GRAIN-SIZE SPREAD AND WORK-FUNCTION VARIABILITY: LIMITS AND SCALING

1. Premises and notation

- A metal gate of area A is tiled by columnar grains. Each column reaches the dielectric with one area a and one work function Φ, so film thickness does not enter.
- The Φ of different grains are independent, with mean Φ₀ and standard deviation σ_Φ. They are also independent of the grain geometry.
- The threshold follows the area average: Vt = V₀ + Σ sᵢΦᵢ/(qA). Here sᵢ is the part of grain i inside the gate, Σ sᵢ = A, q > 0 is the elementary charge, and V₀ is the same for all devices.
- ⟨…⟩ averages over grains by number. The relative size variance is v² = Var(a)/⟨a⟩², taken finite.
- The tiling is statistically homogeneous and the gate is placed on it at random.

2. Dimensional analysis

Vt is linear in the Φᵢ, so its standard deviation σ_V is proportional to σ_Φ/q. The remaining dimensional quantities are areas. Hence

 Var(Vt) = (σ_Φ/q)² F(A/⟨a⟩, v, shape numbers).

- σ_Φ sets the scale at every size: a pure power law, without a crossover.
- A and ⟨a⟩ enter through their ratio: small grains and large gates are one regime.

3. Large gate, any grain shape

For a fixed tiling the mean of Vt is V₀ + Φ₀/q, whatever the sᵢ. The variance therefore comes from the Φᵢ alone:

 F = E[Σ sᵢ²]/A².

Σ sᵢ² counts pairs of gate points that share a grain. Let p(r) be the probability that two points separated by r share a grain, and G(r) the overlap area of the gate with its copy shifted by r. Then

 F = (1/A²) ∫ p(r) G(r) d²r.

The integral of p is the mean area of the grain that covers a random point. Such a point selects grains in proportion to area, so

 ∫ p d²r = ⟨a²⟩/⟨a⟩.

Enlarge the gate at fixed shape. G/A tends to 1 at each r and never exceeds 1, so the limit may be taken under the integral:

 Var(Vt) → (σ_Φ/q)² ⟨a²⟩/(⟨a⟩A) = (σ_Φ/q)² (⟨a⟩/A)(1 + v²).

Equal grains of the same mean area give v = 0. The spread multiplies their variance by 1 + v² and their standard deviation by √(1 + v²).

4. Small and large size spread

In the large-gate limit:

- v ≪ 1: √(1 + v²) = 1 + v²/2 + … The correction is quadratic in the spread.
- v ≫ 1: √(1 + v²) = v + 1/(2v) + … The spread sets σ_V.
- Crossover: v = 1, where the spread doubles the equal-grain variance.

The limits do not commute. Since p ≤ 1, F ≤ 1. The large-gate law reaches this bound at

 A× = ⟨a⟩(1 + v²),

and violates it for A < A×. Raising v at fixed A therefore leads out of the large-gate regime.

5. Finite gates: a solvable tiling

Take a square gate of side L. Grain edges lie on two independent families of lines parallel to the gate edges. Line spacings ℓ are independent and uniform between b(1 − w) and b(1 + w), with 0 ≤ w ≤ 1. Nearly equal grains mean w ≪ 1.

Moments:

 ⟨ℓ²⟩ = b²(1 + w²/3), ⟨ℓ³⟩ = b³(1 + w²), ⟨a⟩ = b²,
 1 + v² = (1 + w²/3)², so v² = 2w²/3 + w⁴/9.

Along one axis, two points a distance y apart share a spacing with probability ⟨max(ℓ − y, 0)⟩/b. The two axes are independent, so F = f² and σ_V = (σ_Φ/q) f, with

 f = (2/(bL²)) ∫₀ᴸ (L − y) ⟨max(ℓ − y, 0)⟩ dy.

Small gate, L ≤ b(1 − w). Every spacing exceeds L, and the integral gives

 f = 1 − L/(3b).

The plateau is σ_Φ/q. Its correction is linear in L and independent of w: at fixed mean spacing, size spread drops out.

Large gate, L ≥ b(1 + w). Every spacing fits inside L, and

 f = ⟨ℓ²⟩/(bL) − ⟨ℓ³⟩/(3bL²)
  = (b/L)[1 + w²/3 − (1 + w²)b/(3L)].

The first two terms in the bracket are √(1 + v²). The last is the edge correction: the gate boundary cuts grains into smaller pieces, which lowers Σ sᵢ².

For the variance, to first order in b/L,

 F = (b²/L²)(1 + v²)[1 − (2b/(3L))(1 + w²)/(1 + w²/3) + …].

Against equal grains in the same gate, f rises by

 f(w) − f(0) = (b/L)(w²/3)(1 − b/L).

The gain from size spread is thus itself reduced by the factor 1 − b/L.

6. Crossovers

(i) Plateau to averaging. The leading laws f = 1 and f = (b/L)(1 + w²/3) meet at L× = b(1 + w²/3), which is A× again. For equal grains L× = b, and there F = 4/9.

(ii) Edge against spread. The simple equal-grain law is f = b/L. In the large-gate branch, spread raises f above it and edges lower f below it. They balance when w²/3 = (1 + w²)b/(3L), so

 L_e = b(1 + 1/w²).

For 0 < w ≤ 1 this lies in the branch used, because 1/w² ≥ w. Below L_e, within that branch, the simple law overestimates σ_V; above L_e it underestimates it. As w → 0, L_e grows as b/w².

At what gate size does size spread begin to outweigh the edges? The plot shows the large-gate f divided by the simple law b/L, against L/b, for equal grains and for three fixed values of w. Each curve with spread crosses 1 at its L_e, farther out for smaller w, while the equal-grain curve approaches 1 from below without crossing it.

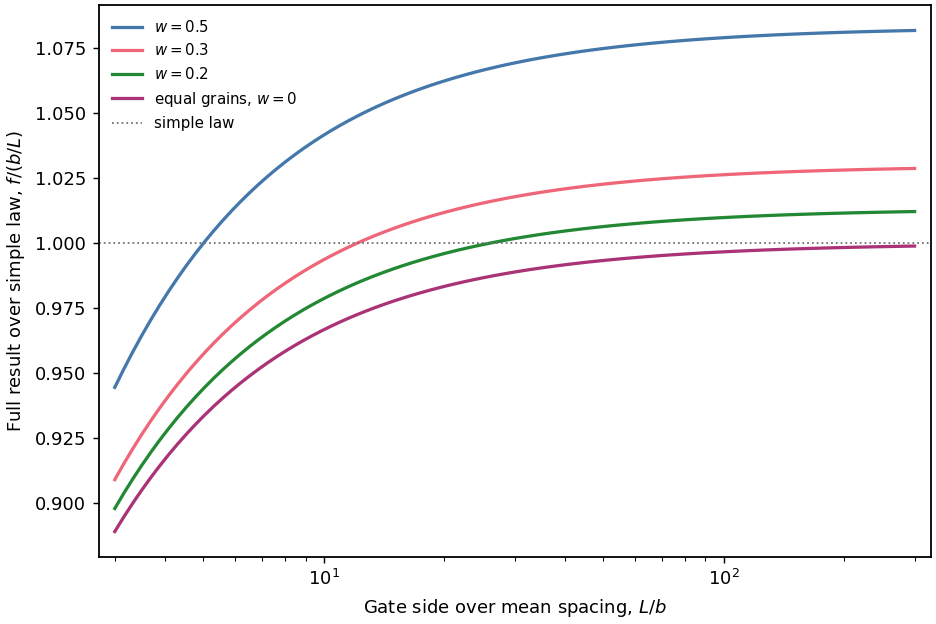

(iii) The same balance at fixed L ≥ 2b gives the spread w_e = √(b/(L − b)).

7. Numbers for a model nitride gate film

Assumed parameters: mean spacing b = 10 nm, half-range w = 0.2, grain work-function deviation σ_Φ = 0.08 eV. All results below belong to this model.

 Mean grain area: 100 nm²
 v² = 0.0268
 Rise in variance, large-gate limit: 2.68 %
 Rise in σ_V, large-gate limit: 1.33 %
 A× = 102.7 nm²
 L_e = 260 nm

σ_V in mV, in three forms: the full result f; the simple law b/L; the size-corrected law (b/L)√(1 + v²).

 L = 5 nm: full 66.7; simple 160; size-corrected 162
 L = 100 nm: full 7.83; simple 8; size-corrected 8.11
 L = 1000 nm: full 0.8079; simple 0.8000; size-corrected 0.8107

Reading the lines:

- The first gate is smaller than every grain spacing. Both averaging laws exceed the plateau σ_Φ/q = 80 mV and do not apply.
- The second gate lies below L_e. Edges outweigh spread, and the full result is below the simple law. Balance at this L would need w_e = 0.333.
- The third gate lies above L_e. Spread outweighs edges, and the full result lies between the two laws.

For nearly equal grains, adding the factor 1 + v² without the edge term can therefore worsen the estimate. At L = 100 nm the size-corrected law misses the full σ_V by 3.54 %, the simple law by 2.18 %.